Dear colleague,

My first attempt at the conductance peak of a continuum of interface states is wrong: it puts the peak at twice the correct frequency. I set it out so that you can see where it breaks, and then mend it.

PREMISES AND CONVENTIONS

The model is an n-type silicon surface under a gate dielectric, biased into depletion, with the same surface potential everywhere. The interface states exchange electrons with the conduction band alone. Their density D_it, counted per area and per energy, and their capture coefficient cₙ are constant over the energies that respond. The continuum reaches far enough on both sides of the Fermi level E_F for the occupation to run from 1 to 0 within it, so energy integrals may run from −∞ to ∞.

The charge q is positive, k is Boltzmann's constant, and T is the temperature. Signals vary as exp(iωt), so a capacitance C has the admittance iωC. A small change δψ of the surface potential, positive when the bands bend down, changes the surface electron density from its bias value n_s to n = n_s exp(q δψ/kT). This presumes a nondegenerate electron gas that follows the potential without delay.

Y is the admittance per area of the interface states. It lies in parallel with the depletion capacitance, and the oxide capacitance and series resistance have been removed. The admittance of the depletion capacitance has no real part, so G_p = Re Y.

THE WRONG ATTEMPT

This attempt ends in a wrong answer. The lines marked [wrong] must not be used.

A state at energy E with occupation f captures and emits electrons according to

(1)  ∂f/∂t = cₙ n (1 − f) − eₙ f.

At the bias point the two terms balance at the Fermi occupation f₀ = 1/(1 + exp((E − E_F)/kT)), with any degeneracy factor absorbed into E. Hence

(2)  eₙ = cₙ n_s (1 − f₀)/f₀.

The level moves with the band edge at the surface, so eₙ does not change with δψ. Linearising (1), with δn = n_s q δψ/kT and cₙ n_s + eₙ = cₙ n_s/f₀, gives

(3)  iω δf = cₙ n_s (1 − f₀) q δψ/kT − (cₙ n_s/f₀) δf.

With τ = 1/(cₙ n_s), the solution is

(4)  δf = f₀(1 − f₀) (q δψ/kT) / (1 + iω τ_E),  τ_E = f₀(E) τ.

Each level therefore has its own relaxation time τ_E, between 0 and τ. The states in an interval dE draw the charging current iω q D_it δf dE per area. Dividing by δψ and summing over energy gives

(5)  Y = iω q² D_it ∫ dE [f₀(1 − f₀)/kT] / (1 + iω τ_E).

Since df₀/dE = −f₀(1 − f₀)/kT, the integral over energy is an integral over occupation from 0 to 1, with the result

(6)  Y = (q² D_it/τ) ln(1 + iωτ).

Now the attempt goes on: "The relaxation time depends on energy. The weight f₀(1 − f₀) is largest at the Fermi level, where f₀ = 1/2. The time to be used in (6) is therefore the one at the Fermi level."

(7)  [wrong]  τ → τ_F = τ/2 in (6).

The real part, divided by ω, becomes

(8)  [wrong]  G_p/ω = q² D_it ln(1 + ω²τ_F²)/(2ωτ_F).

The function ln(1 + y²)/(2y) has its maximum at y = 1.980, so the attempt concludes

(9)  [wrong]  the peak lies at ωτ_F = 1.980, that is, at ωτ = 3.961.

THE SYMPTOM

Let the frequency go to zero and compare (8) with the sum over levels in (5), which can be evaluated in this limit without the logarithm. The real part of (5), divided by ω, is

(10)  G_p/ω = q² D_it ∫ dE [f₀(1 − f₀)/kT] ωτ_E/(1 + ω²τ_E²).

Because τ_E is smaller than τ at every energy, all the denominators tend to 1 as ωτ → 0. What remains is the weighted mean of the relaxation times:

(11)  G_p/ω → q² D_it ωτ ∫₀¹ f₀ df₀ = (1/2) q² D_it ωτ.

Line (8) behaves differently. With ln(1 + y²) → y² for small y, it gives

(12)  [wrong]  G_p/ω → (1/2) q² D_it ωτ_F = (1/4) q² D_it ωτ.

Half of the low-frequency loss has disappeared between (5) and (8), although both claim to describe the same states.

The height of the peak does not reveal this. Replacing τ by τ/2 stretches the frequency axis by a factor of 2 and leaves the height alone. On a logarithmic frequency axis the whole curve is shifted without a change of shape. A check of the slip must therefore involve the absolute scale of ωτ, as the low-frequency limit does.

THE FAULTY LINE

The fault is line (7). Lines (1) to (6) stand.

In (5) the relaxation time depends on energy, and there the factor f₀ belongs. In (6) the energy has been integrated out. The τ that remains is the constant 1/(cₙ n_s), the upper end of the range of relaxation times. The factor f₀ has done its work inside the integral, and line (7) inserts it a second time.

Line (8) can be traced back to the integral from which it would follow. It is the real part, divided by ω, of

(13)  iω q² D_it ∫₀¹ df₀ / (1 + iω f₀ τ/2).

Here each level relaxes in f₀τ/2 instead of f₀τ. Line (8) thus describes an interface whose capture coefficient is twice the one that was put in.

The time τ/2 in (7) is also the mean relaxation time in (11). But (6) contains this mean already: its low-frequency loss is (1/2) q² D_it ωτ. Inserting τ/2 by hand halves the mean again, to τ/4.

THE MENDED DERIVATION

Start from (10) and keep τ_E = f₀τ inside the integral until the integration is done. Write s = f₀ and x = ωτ. As E runs from −∞ to ∞, s runs from 1 to 0, and dE f₀(1 − f₀)/kT = −ds. Reversing the limits removes the minus sign:

(14)  G_p/ω = q² D_it ∫₀¹ ds x s/(1 + x²s²).

The temperature has dropped out of the integral. Substituting w = 1 + x²s², with dw = 2x² s ds, turns the integrand into dw/(2xw), and w runs from 1 to 1 + x². Therefore

(15)  G_p/ω = q² D_it ln(1 + ω²τ²)/(2ωτ),  τ = 1/(cₙ n_s).

No further energy-dependent time enters. For small ωτ this gives (1/2) q² D_it ωτ, in agreement with (11), so the symptom is gone.

For the peak, set the derivative of ln(1 + x²)/(2x) to zero:

(16)  2x²/(1 + x²) = ln(1 + x²).

To count the solutions, put y = x² and consider g(y) = 2y/(1 + y) − ln(1 + y), which has the sign of the slope of G_p/ω. Its derivative is (1 − y)/(1 + y)². So g starts at 0, rises until y = 1, and then falls towards −∞. It crosses zero once at positive y, from plus to minus, and this crossing is the maximum of G_p/ω. The numerical root is

(17)  ωτ = 1.980 at the peak.

Using (16) to eliminate the logarithm, the height is

(18)  (G_p/ω)_peak = q² D_it x/(1 + x²) = 0.4024 q² D_it.

Compare the continuum with a single level at the Fermi level. By (10) its contribution varies as ωτ_F/(1 + ω²τ_F²), which peaks at ωτ_F = 1, or ωτ = 2. The continuum peaks 0.99 percent below that value. The position in (17), expressed through τ, already accounts for the shorter relaxation time at the Fermi level.

THE SIZE OF THE ERROR

Take your depletion bias with n_s = 10¹¹ cm⁻³ and a capture cross-section of 10⁻¹⁶ cm². I add two assumed model parameters: a thermal velocity of 10⁷ cm/s and a state density D_it of 10¹¹ per eV and cm². The capture coefficient, cross-section times thermal velocity, is 1.00 × 10⁻⁹ cm³/s, and τ is 0.0100 s.

Peak frequency ω/2π, mended: 31.5 Hz.
Peak frequency ω/2π, wrong attempt: 63.0 Hz.
Peak height of G_p/ω, the same in both: 6.45 × 10⁻⁹ F/cm².

The error in the peak frequency is a factor of 2, whatever values the assumed parameters have.

It passes into what you would extract from a measured curve. Suppose the peak appears at the mended frequency, and you read the cross-section from it with n_s and the thermal velocity known. The wrong line (9) then returns 5.00 × 10⁻¹⁷ cm², half the value that was put in. The state density read from the peak height is unaffected.

A reading at one frequency with τ known is affected in its state density. Dividing the true G_p/ω by the wrong curve gives the ratio of inferred to true D_it:

(19)  ratio = ln(1 + x²) / [2 ln(1 + x²/4)].

This ratio equals 1 when 1 + x² = (1 + x²/4)², that is, at x = 2√2. Below this point the wrong formula overstates D_it, and above it the formula understates it. In the model the reading gives:

At 31.5 Hz, the true peak: inferred D_it = 1.17 × 10¹¹ per eV and cm², ratio 1.17.
At 45.0 Hz, the crossing x = 2√2: ratio 1.
At 63.0 Hz, the wrong peak: inferred D_it = 8.83 × 10¹⁰ per eV and cm², ratio 0.883.

Towards zero frequency the ratio tends to 2, the same factor that the symptom showed. Towards high frequency it tends to 1/2.

At which frequencies does the wrong line (8) give too little loss, and at which too much? With the same D_it and τ in both, G_p/ω in units of q² D_it is plotted against ωτ for the mended line (15) and for (8). The wrong curve has the same shape and height but is shifted up in frequency by a factor of 2, so it runs below the mended one up to the crossing at ωτ = 2√2 and above it from there on.

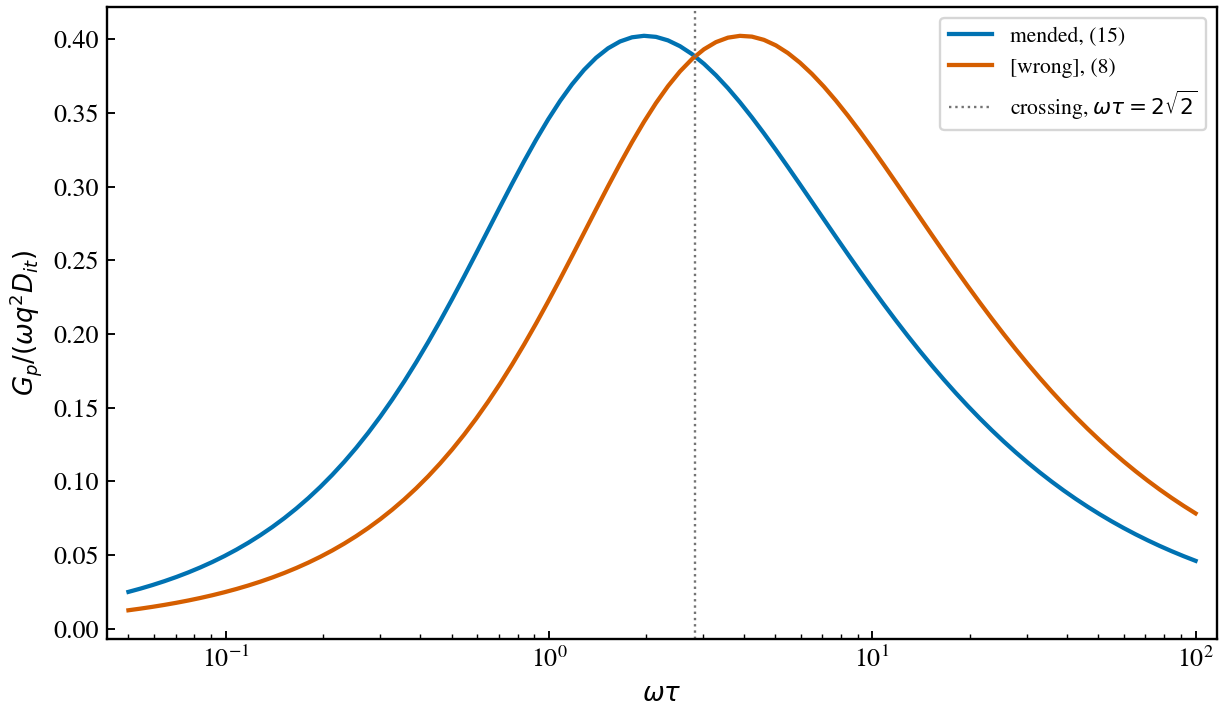

For your evaluation, under the premises above, take τ = 1.980/ω_peak and D_it = (G_p/ω)_peak/(0.4024 q²). The cross-section then follows from 1/(τ n_s) divided by the thermal velocity, with no occupation factor added.